# Dipole estimate of distant pair energies

## 1. Conventions and premises

Atomic units are used, with lengths in bohr ($a_0$) and energies in hartree ($E_\mathrm{h}$). The reference $\Phi_0$ is a closed-shell Hartree–Fock determinant in a finite basis of real orthonormal orbitals $\phi_p$. Labels $i,j$ denote occupied orbitals, $a,b$ virtual orbitals, and $p,q$ either kind. The Fock matrix is $f_{pq}$, and the Hartree–Fock condition is $f_{ia}=0$. Two-electron integrals are written in charge-density notation:

$$(pq|p'q')=\iint\frac{\rho_{pq}(\mathbf r_1)\,\rho_{p'q'}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad \rho_{pq}=\phi_p\phi_q .$$

The system consists of two closed-shell fragments X and Y. A distant pair has $i$ on X and $j$ on Y. Its centroids $\mathbf r_i=\langle i|\mathbf r|i\rangle$ and $\mathbf r_j=\langle j|\mathbf r|j\rangle$ define the distance $R$ and the unit vector $\mathbf n$:

$$\mathbf R=\mathbf r_j-\mathbf r_i=R\,\mathbf n .$$

The limit $R\to\infty$ is taken at fixed $\mathbf n$, fixed geometry and orientation of each fragment, and a fixed number of orbitals.

**P1. Localization.** Every orbital, occupied or virtual, belongs to one fragment. With $r_X=|\mathbf r-\mathbf r_i|$, $r_Y=|\mathbf r-\mathbf r_j|$ and positive constants $c,\kappa$ independent of $R$,

$$|\phi_p|\le c\,e^{-\kappa r_X}\quad(p\in X),\qquad |\phi_q|\le c\,e^{-\kappa r_Y}\quad(q\in Y).$$

**P2. Semicanonical zeroth order.** The virtual orbitals diagonalize the virtual Fock block of their own fragment, and $\varepsilon_a=f_{aa}$. The zeroth-order Hamiltonian is $H_0=\sum_p f_{pp}\hat n_p$, where $\hat n_p$ counts the electrons in $\phi_p$. All off-diagonal Fock elements belong to the perturbation $H-H_0$. The energy is taken to second order.

**P3. Gap.** For all occupied and virtual orbitals, $\Delta_{ia}=\varepsilon_a-f_{ii}\ge\Delta_0>0$, with $\Delta_0$ independent of $R$.

**P4. Limit.** Each orbital, referred to its own fragment, and each $f_{pp}$ tends to a limit as $R\to\infty$.

## 2. Second-order pair energies

In this section $i$ and $j$ are any occupied orbitals.

Every determinant is an eigenfunction of $H_0$. The perturbation therefore couples $\Phi_0$ to another determinant through the matrix element of $H$ itself. By the Slater–Condon rules this element is $f_{ia}=0$ for a single substitution, and it vanishes for triple and higher substitutions. For the double substitution of spin orbitals $I,J$ by $A,B$ it is $(IA|JB)-(IB|JA)$.

For given spatial orbitals $i,j$ define

$$K_{ab}=(ia|jb),\qquad D_{ab}=\varepsilon_a+\varepsilon_b-f_{ii}-f_{jj}=\Delta_{ia}+\Delta_{jb}.$$

Then $K_{ba}=(ib|ja)$ and $D_{ab}=D_{ba}\ge2\Delta_0$. The quantity $D_{ab}$ is the zeroth-order excitation energy, so Rayleigh–Schrödinger theory gives

$$E^{(2)}=-\frac14\sum_{IJAB}\frac{[(IA|JB)-(IB|JA)]^2}{D_{ab}}. \tag{1}$$

The factor $1/4$ compensates for each determinant appearing four times in the unrestricted sum.

Spin integration makes $(IA|JB)$ equal to $K_{ab}$ if $I,A$ share their spin and $J,B$ share theirs, and zero otherwise. Two cases arise.

**Opposite spins.** There are two spin assignments for $I,J$. For each, either $A$ has the spin of $I$ and $B$ that of $J$, giving the element $K_{ab}$, or the reverse holds, giving $-K_{ba}$. The ordered pair $(i,j)$ contributes

$$E_{ij}^\mathrm{os}=-\frac12\sum_{ab}\frac{K_{ab}^2+K_{ba}^2}{D_{ab}} .$$

**Same spins.** There are again two assignments. All four spin orbitals share one spin, and the element is $K_{ab}-K_{ba}$:

$$E_{ij}^\mathrm{ss}=-\frac12\sum_{ab}\frac{(K_{ab}-K_{ba})^2}{D_{ab}} .$$

Introduce a direct sum and an exchange sum,

$$W_\mathrm{d}=\sum_{ab}\frac{K_{ab}^2}{D_{ab}},\qquad W_\mathrm{x}=\sum_{ab}\frac{K_{ab}K_{ba}}{D_{ab}}. \tag{2}$$

Since $D_{ab}$ is symmetric, renaming $a\leftrightarrow b$ turns the sum over $K_{ba}^2/D_{ab}$ into $W_\mathrm{d}$. Hence

$$E_{ij}^\mathrm{os}=-W_\mathrm{d},\qquad E_{ij}^\mathrm{ss}=-W_\mathrm{d}+W_\mathrm{x}. \tag{3}$$

With $E_{ij}=E_{ij}^\mathrm{os}+E_{ij}^\mathrm{ss}$, the energy is $E^{(2)}=\sum_{ij}E_{ij}$, summed over ordered pairs. Interchanging $i$ and $j$ transposes $K$ and leaves both sums in (2) unchanged, so $E_{ji}=E_{ij}$. The energy of the unordered pair with $i\ne j$ is

$$E_{ij}+E_{ji}=-4W_\mathrm{d}+2W_\mathrm{x}. \tag{4}$$

## 3. Exchange decays exponentially

From here on $i\in X$ and $j\in Y$.

**Product of orbitals on different fragments.** For $p\in X$ and $q\in Y$, P1 gives $|\rho_{pq}|\le c^2e^{-\kappa(r_X+r_Y)}$. Use prolate spheroidal coordinates $\xi=(r_X+r_Y)/R$ and $\zeta=(r_X-r_Y)/R$. After integration over the azimuth the volume element is $\tfrac14\pi R^3(\xi^2-\zeta^2)\,d\xi\,d\zeta$, so

$$\int|\rho_{pq}|\,d^3r\le\frac{\pi c^2R^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\zeta\,(\xi^2-\zeta^2)\,e^{-\kappa R\xi}=\frac{\pi c^2}{\kappa^3}\,\eta(R), \tag{5}$$

where

$$\eta(R)=\left(1+\kappa R+\tfrac13\kappa^2R^2\right)e^{-\kappa R}.$$

**Potential of any product.** Bound one orbital by its exponential and the other by $c$. Every $|\rho_{p'q'}|$ then lies below a spherical density $c^2e^{-\kappa r}$ about one of the two centroids. By the shell theorem, the potential of a nonnegative spherical density is largest at its centre. At every point $\mathbf r_1$, therefore,

$$\int\frac{|\rho_{p'q'}(\mathbf r_2)|}{r_{12}}\,d^3r_2\le4\pi c^2\int_0^\infty r\,e^{-\kappa r}dr=\frac{4\pi c^2}{\kappa^2}. \tag{6}$$

The Cauchy–Schwarz inequality gives $\int|\rho_{pq}|\,d^3r\le1$ for any two orbitals, so (6) bounds every two-electron integral independently of $R$. If $p$ and $q$ lie on different fragments, (5) and (6) give the stronger bound

$$|(pq|p'q')|\le\frac{4\pi^2c^4}{\kappa^5}\,\eta(R). \tag{7}$$

**Application to the pair.** By (7):

- $K_{ab}=(ia|jb)$ is $O(\eta)$ unless $a\in X$ and $b\in Y$.
- $K_{ba}=(ib|ja)$ is $O(\eta)$ unless $b\in X$ and $a\in Y$.

The two exceptions exclude each other. Each product $K_{ab}K_{ba}$ thus contains one factor of order $\eta$ and one bounded factor. The number of terms is fixed, and P3 keeps the denominators away from zero. It follows that

$$W_\mathrm{x}=O(\eta),\qquad W_\mathrm{d}=\sum_{a\in X}\sum_{b\in Y}\frac{K_{ab}^2}{D_{ab}}+O(\eta^2). \tag{8}$$

Up to exponentially small terms, the pair energy comes from double substitutions in which each electron stays on its own fragment.

## 4. Dipole limit of the direct integral

Let $a\in X$ and $b\in Y$. Measure each electron from its own centroid:

$$\mathbf r_1=\mathbf r_i+\mathbf s,\qquad \mathbf r_2=\mathbf r_j+\mathbf t,\qquad \mathbf d=\mathbf s-\mathbf t,\qquad r_{12}=|\mathbf R-\mathbf d| .$$

**Moments.** Occupied and virtual orbitals are orthogonal, so the transition density $\rho_{ia}$ carries no net charge. Its first moment is the transition dipole $\mathbf m_{ia}$:

$$\int\rho_{ia}\,d^3r=0,\qquad \mathbf m_{ia}=\int\mathbf s\,\rho_{ia}\,d^3r=\langle i|\mathbf r|a\rangle . \tag{9}$$

The first relation makes $\mathbf m_{ia}$ independent of the origin. The same holds for $\rho_{jb}$ and $\mathbf m_{jb}$. The sign of the electron charge is left out of both dipoles, since it cancels in their product.

**Expansion in the inner region.** For $s,t\le R/4$ one has $d\le R/2$. The Legendre series

$$\frac1{|\mathbf R-\mathbf d|}=\sum_{l=0}^\infty\frac{d^l}{R^{l+1}}\,P_l(\mathbf n\cdot\mathbf d/d)$$

then converges, and its first three terms give

$$\frac1{r_{12}}=\frac1R+\frac{\mathbf n\cdot\mathbf d}{R^2}+\frac{3(\mathbf n\cdot\mathbf d)^2-d^2}{2R^3}+Q. \tag{10}$$

Since $|P_l|\le1$, a geometric series bounds the remainder: $|Q|\le2d^3/R^4$. By P1 the two densities lie below $c^2e^{-2\kappa s}$ and $c^2e^{-2\kappa t}$. Their moments are bounded, so $Q$ contributes $O(R^{-4})$ to $K_{ab}$.

**Outer region.** Here $s$ or $t$ exceeds $R/4$. The integral of $e^{-2\kappa s}$ times a nonnegative integer power of $s$ over $s>R/4$ is a polynomial in $R$ times $e^{-\kappa R/2}$, and likewise for $t$. The potential of the other density is bounded by (6). Removing this region from $K_{ab}$, and restoring it in the integrals of the three polynomial terms of (10), therefore causes exponentially small changes. Those three terms may be integrated over all space.

**Surviving term.** By (9), a term independent of $\mathbf s$ or independent of $\mathbf t$ integrates to zero. This removes the $R^{-1}$ term and both parts of the $R^{-2}$ term. The numerator of the $R^{-3}$ term separates as

$$\frac{3(\mathbf n\cdot\mathbf d)^2-d^2}{2}=\frac{3(\mathbf n\cdot\mathbf s)^2-s^2}{2}+\frac{3(\mathbf n\cdot\mathbf t)^2-t^2}{2}+\mathbf s\cdot\mathbf t-3(\mathbf n\cdot\mathbf s)(\mathbf n\cdot\mathbf t).$$

The two fractions on the right drop out for the same reason. The rest is bilinear, and integration replaces $\mathbf s$ by $\mathbf m_{ia}$ and $\mathbf t$ by $\mathbf m_{jb}$:

$$(ia|jb)=\frac{\mathbf m_{ia}\cdot\mathbf m_{jb}-3(\mathbf m_{ia}\cdot\mathbf n)(\mathbf m_{jb}\cdot\mathbf n)}{R^3}+O(R^{-4}). \tag{11}$$

The numerator equals $\mathbf m_{ia}^\mathsf{T}T\,\mathbf m_{jb}$ with $T=\mathbf 1-3\mathbf n\mathbf n^\mathsf{T}$. The matrix $T$ has the eigenvalue $-2$ along $\mathbf n$ and the eigenvalue $1$ twice across it, so $\operatorname{tr}T^2=6$.

## 5. Pair energy and spin components

Insert (8) into (4):

$$E_{ij}+E_{ji}=-4\sum_{a\in X}\sum_{b\in Y}\frac{(ia|jb)^2}{\varepsilon_a+\varepsilon_b-f_{ii}-f_{jj}}+O(\eta). \tag{12}$$

Now square (11). The cross term between the dipole part and the remainder is $O(R^{-7})$, and $\eta$ decays faster than any power. Under P1–P4,

$$\boxed{E_{ij}+E_{ji}=-\frac{C_6^{ij}}{R^6}+O(R^{-7})} \tag{13}$$

with

$$C_6^{ij}=4\sum_{a\in X}\sum_{b\in Y}\frac{[\mathbf m_{ia}\cdot\mathbf m_{jb}-3(\mathbf m_{ia}\cdot\mathbf n)(\mathbf m_{jb}\cdot\mathbf n)]^2}{\varepsilon_a+\varepsilon_b-f_{ii}-f_{jj}}. \tag{14}$$

The leading term of (13) is the **dipole estimate**. It is built from one-electron dipole integrals and diagonal Fock elements. By P4 and the bound in P1, these tend to limits, so $C_6^{ij}$ tends to a constant. Each term in (14) is nonnegative. The estimate is therefore attractive unless every numerator vanishes.

For the spin components, insert (8) into (3) and add the two orderings:

$$E_{ij}^\mathrm{os}+E_{ji}^\mathrm{os}=-2W_\mathrm{d},\qquad E_{ij}^\mathrm{ss}+E_{ji}^\mathrm{ss}=-2W_\mathrm{d}+O(\eta). \tag{15}$$

Each has the leading term $-C_6^{ij}/(2R^6)$. Their difference is $2W_\mathrm{x}$, so the equal split holds to every order in $1/R$. The factor 4 in (12) counts the spin combinations $\uparrow\uparrow$, $\downarrow\downarrow$, $\uparrow\downarrow$ and $\downarrow\uparrow$ of one electron in $i$ and one in $j$. Each contributes $-W_\mathrm{d}$ once exchange has decayed.

If the two components are scaled by factors $c_\mathrm{os}$ and $c_\mathrm{ss}$, (15) shows that $C_6^{ij}$ is multiplied by $(c_\mathrm{os}+c_\mathrm{ss})/2$. The coefficient is preserved when $c_\mathrm{os}+c_\mathrm{ss}=2$.

## 6. Two consequences of the coefficient

**Factorized form.** For positive $x\ne y$, partial fractions give

$$\frac2\pi\int_0^\infty\frac{xy\,d\omega}{(x^2+\omega^2)(y^2+\omega^2)}=\frac{xy}{y^2-x^2}\left(\frac1x-\frac1y\right)=\frac1{x+y},$$

and the result extends to $x=y$ by continuity. Define the uncoupled polarizability tensor of the doubly occupied orbital $i$, at an imaginary frequency of magnitude $\omega$, as

$$\alpha_i(\omega)=4\sum_{a\in X}\frac{\Delta_{ia}\,\mathbf m_{ia}\mathbf m_{ia}^\mathsf{T}}{\Delta_{ia}^2+\omega^2},$$

and likewise $\alpha_j$. In (14) put $x=\Delta_{ia}$ and $y=\Delta_{jb}$, both positive by P3. Write the squared numerator as $\operatorname{tr}(\mathbf m_{ia}\mathbf m_{ia}^\mathsf{T}T\,\mathbf m_{jb}\mathbf m_{jb}^\mathsf{T}T)$. The sums over $a$ and $b$ separate, and the prefactor is $4\cdot(2/\pi)/16$:

$$C_6^{ij}=\frac1{2\pi}\int_0^\infty\operatorname{tr}\left[\alpha_i(\omega)\,T\,\alpha_j(\omega)\,T\right]d\omega . \tag{16}$$

This is the Casimir–Polder form of a dispersion coefficient. For isotropic tensors, $\operatorname{tr}T^2=6$ reduces it to $(3/\pi)\int_0^\infty\alpha_i\alpha_j\,d\omega$ with scalar polarizabilities.

**Bound from the orbital spreads.** Let $\ell_i^2=\langle i|\,|\mathbf r-\mathbf r_i|^2\,|i\rangle$. The components of $\mathbf m_{ia}$ are the expansion coefficients of $(\mathbf r-\mathbf r_i)\phi_i$ along the orthonormal virtual orbitals. Bessel's inequality gives $\sum_a|\mathbf m_{ia}|^2\le\ell_i^2$. The eigenvalues of $T$ give $|\mathbf m_{ia}^\mathsf{T}T\,\mathbf m_{jb}|\le2|\mathbf m_{ia}||\mathbf m_{jb}|$. With $D_{ab}\ge2\Delta_0$,

$$C_6^{ij}\le\frac{8\,\ell_i^2\ell_j^2}{\Delta_0}. \tag{17}$$

For every orientation, the magnitude of the dipole estimate lies below a chosen threshold $\tau$ once $R^6>8\ell_i^2\ell_j^2/(\Delta_0\tau)$.

## 7. Fock coupling between occupied orbitals

Møller–Plesset theory takes the whole Fock operator as $H_0$. It coincides with P2 in orbitals that make $f$ diagonal.

Let two occupied orbitals 1 and 2 of X have $f_{11}=f_{22}$ and $f_{12}=\gamma$, with $|\gamma|<\Delta_0$. Let all other off-diagonal elements vanish. The canonical orbitals are $(\phi_1\pm\phi_2)/\sqrt2$, with energies $f_{11}\pm\gamma$.

For fixed $j,a,b$ write $K_1=(1a|jb)$ and $K_2=(2a|jb)$, and let $D$ be their common denominator. The canonical integrals are $K_\pm=(K_1\pm K_2)/\sqrt2$, with denominators $D\mp\gamma$. Apply (12) in both sets of orbitals and add the two pairs. The semicanonical term $(K_1^2+K_2^2)/D$ is replaced by

$$\frac{K_+^2}{D-\gamma}+\frac{K_-^2}{D+\gamma}=\frac{D\,(K_1^2+K_2^2)+2\gamma K_1K_2}{D^2-\gamma^2}. \tag{18}$$

Because $K_+^2+K_-^2=K_1^2+K_2^2$, the ratio of the new term to the old is a weighted mean of $D/(D-\gamma)$ and $D/(D+\gamma)$. Since $D\ge2\Delta_0$, the ratio of the summed direct energies lies between the two values $[1\pm|\gamma|/(2\Delta_0)]^{-1}$.

The element $\gamma$ connects orbitals of one fragment, and the premises do not make it decay with $R$. It leaves the power $R^{-6}$ and the equal spin split intact, but it can change the coefficient. Equation (14) is the coefficient for the zeroth order chosen in P2.

## 8. Illustration: oxygen lone pairs of two water molecules

Take two molecules of water vapour in a process gas and select one oxygen lone pair on each. The centroids are $R$ = 8 Å = 15.1 $a_0$ apart. Both lone-pair axes lie along $\mathbf n$, which is chosen as the $z$ axis.

**Model.** Each lone pair is the doubly occupied ground state of the operator $-\tfrac12\nabla^2+\tfrac12\sum_\mu\Delta_\mu^2s_\mu^2$, with $\mu=x,y,z$. This operator takes the place of the Fock operator, and the other electrons are left out. The ground-state density $g$ is a normalized Gaussian with variances $\sigma_\mu^2=1/(2\Delta_\mu)$. The widths are assumed parameters: $\sigma_z$ = 0.45 Å along the axis and $\sigma_x=\sigma_y$ = 0.40 Å across it. All results below belong to this model.

The virtual space of each molecule consists of the three oscillator states with one quantum, of excitation energies $\Delta_\mu$. With unit vectors $\mathbf e_\mu$,

$$\phi_i=\sqrt g,\qquad \phi_\mu=\frac{s_\mu}{\sigma_\mu}\sqrt g,\qquad \mathbf m_{i\mu}=\frac{\mathbf e_\mu}{\sigma_\mu}\int s_\mu^2\,g\,d^3s=\sigma_\mu\mathbf e_\mu .$$

These functions satisfy P1. A product of orbitals on different molecules carries the factor $e^{-R^2/(8\sigma_z^2)}$ = 7.0 × 10⁻¹⁸. The model sets such products to zero, so $W_\mathrm{x}=0$.

**Dipole estimate.** Here $T=\operatorname{diag}(1,1,-2)$. Three integrals survive in (11):

$$K_{xx}=K_{yy}=\frac{\sigma_x^2}{R^3},\qquad K_{zz}=-\frac{2\sigma_z^2}{R^3}.$$

Their denominators are $2\Delta_\mu=1/\sigma_\mu^2$.

| $\mu$ | $\sigma_\mu$ ($a_0$) | $\Delta_\mu$ ($E_\mathrm{h}$) | $K_{\mu\mu}$ ($E_\mathrm{h}$) | $-4K_{\mu\mu}^2/(2\Delta_\mu)$ ($E_\mathrm{h}$) |
|---|---|---|---|---|
| $x$ and $y$, each | 0.756 | 0.875 | 1.65 × 10⁻⁴ | −6.25 × 10⁻⁸ |
| $z$ | 0.850 | 0.691 | −4.19 × 10⁻⁴ | −5.07 × 10⁻⁷ |

Equation (14) becomes

$$C_6^{ij}=4\left(2\sigma_x^6+4\sigma_z^6\right)=8\sigma_x^6+16\sigma_z^6 ,$$

which is 7.54 $E_\mathrm{h}a_0^6$. It lies below the bound (17), which is 40.3 $E_\mathrm{h}a_0^6$ with $\ell_i^2=\ell_j^2=2\sigma_x^2+\sigma_z^2$ and $\Delta_0=\Delta_z$.

The dipole estimate of $E_{ij}+E_{ji}$ is −6.32 × 10⁻⁷ $E_\mathrm{h}$, or −0.0172 meV. By (15), the same-spin and opposite-spin parts are −3.16 × 10⁻⁷ $E_\mathrm{h}$ each.

**Comparison with the unexpanded integrals.** The transition densities are $\rho_{i\mu}=-\sigma_\mu\,\partial g/\partial s_\mu$. One integration by parts for each electron gives

$$K_{\mu\nu}=-\sigma_\mu\sigma_\nu\frac{\partial^2U}{\partial R_\mu\,\partial R_\nu},\qquad U(\mathbf R)=\iint\frac{g(\mathbf s)\,g(\mathbf t)}{|\mathbf R-\mathbf s+\mathbf t|}\,d^3s\,d^3t .$$

Thus $U$ is the average of $1/|\mathbf R-\mathbf d|$ over a Gaussian variable $\mathbf d$ with variances $2\sigma_\mu^2$. Insert $1/r=(2/\sqrt\pi)\int_0^\infty e^{-u^2r^2}du$ and average each Cartesian component:

$$U=\frac2{\sqrt\pi}\int_0^\infty\prod_\mu\frac{e^{-u^2R_\mu^2/q_\mu}}{\sqrt{q_\mu}}\,du,\qquad q_\mu=1+4u^2\sigma_\mu^2 .$$

On the $z$ axis the mixed derivatives vanish by reflection symmetry, and

$$K_{\mu\mu}=\frac{4\sigma_\mu^2}{\sqrt\pi}\int_0^\infty\frac{u^2}{q_\mu}\left(1-\frac{2u^2R_\mu^2}{q_\mu}\right)\frac{e^{-u^2R^2/q_z}}{q_x\sqrt{q_z}}\,du . \tag{19}$$

Quadrature gives $K_{xx}$ = 1.67 × 10⁻⁴ $E_\mathrm{h}$ and $K_{zz}$ = −4.22 × 10⁻⁴ $E_\mathrm{h}$. With these integrals, (12) gives a pair energy of −6.42 × 10⁻⁷ $E_\mathrm{h}$.

The leading difference follows from a Taylor expansion in $\mathbf d$, whose odd moments vanish. Put $\delta=\sigma_z^2-\sigma_x^2$ and use $\nabla^2R^{-1}=0$:

$$U=\frac1R+\sum_\mu\sigma_\mu^2\,\partial_\mu^2\frac1R+O(R^{-5})=\frac1R+\delta\,\partial_z^2\frac1R+O(R^{-5}).$$

On the axis, $\partial_z^2R^{-1}=2/R^3$ and $\partial_z^4R^{-1}=24/R^5$. Axial symmetry and the Laplace equation give $\partial_x^2=-\tfrac12\partial_z^2$ for both terms. Each integral therefore acquires the factor $1+12\delta/R^2$, and the pair energy the factor $1+24\delta/R^2$, to this order.

The relative excess of the pair energy over the dipole estimate falls as $R^{-2}$ at large distance, approaching a straight line on logarithmic axes. The figure shows this excess, computed from the unexpanded integrals (19), together with the leading correction $24\delta/R^2$, at fixed $\sigma_z$ = 0.45 Å and $\sigma_x$ = 0.40 Å. The leading correction lies slightly too low at the shortest distances shown, and the two curves merge as $R$ grows.

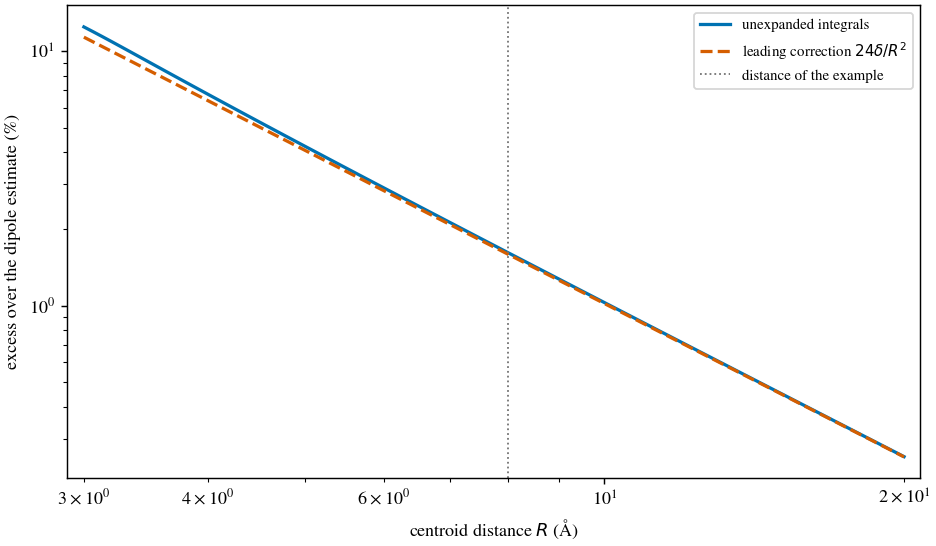

At 8 Å the correction $24\delta/R^2$ is 1.59 %. The pair energy from the unexpanded integrals exceeds the dipole estimate in magnitude by 1.62 %.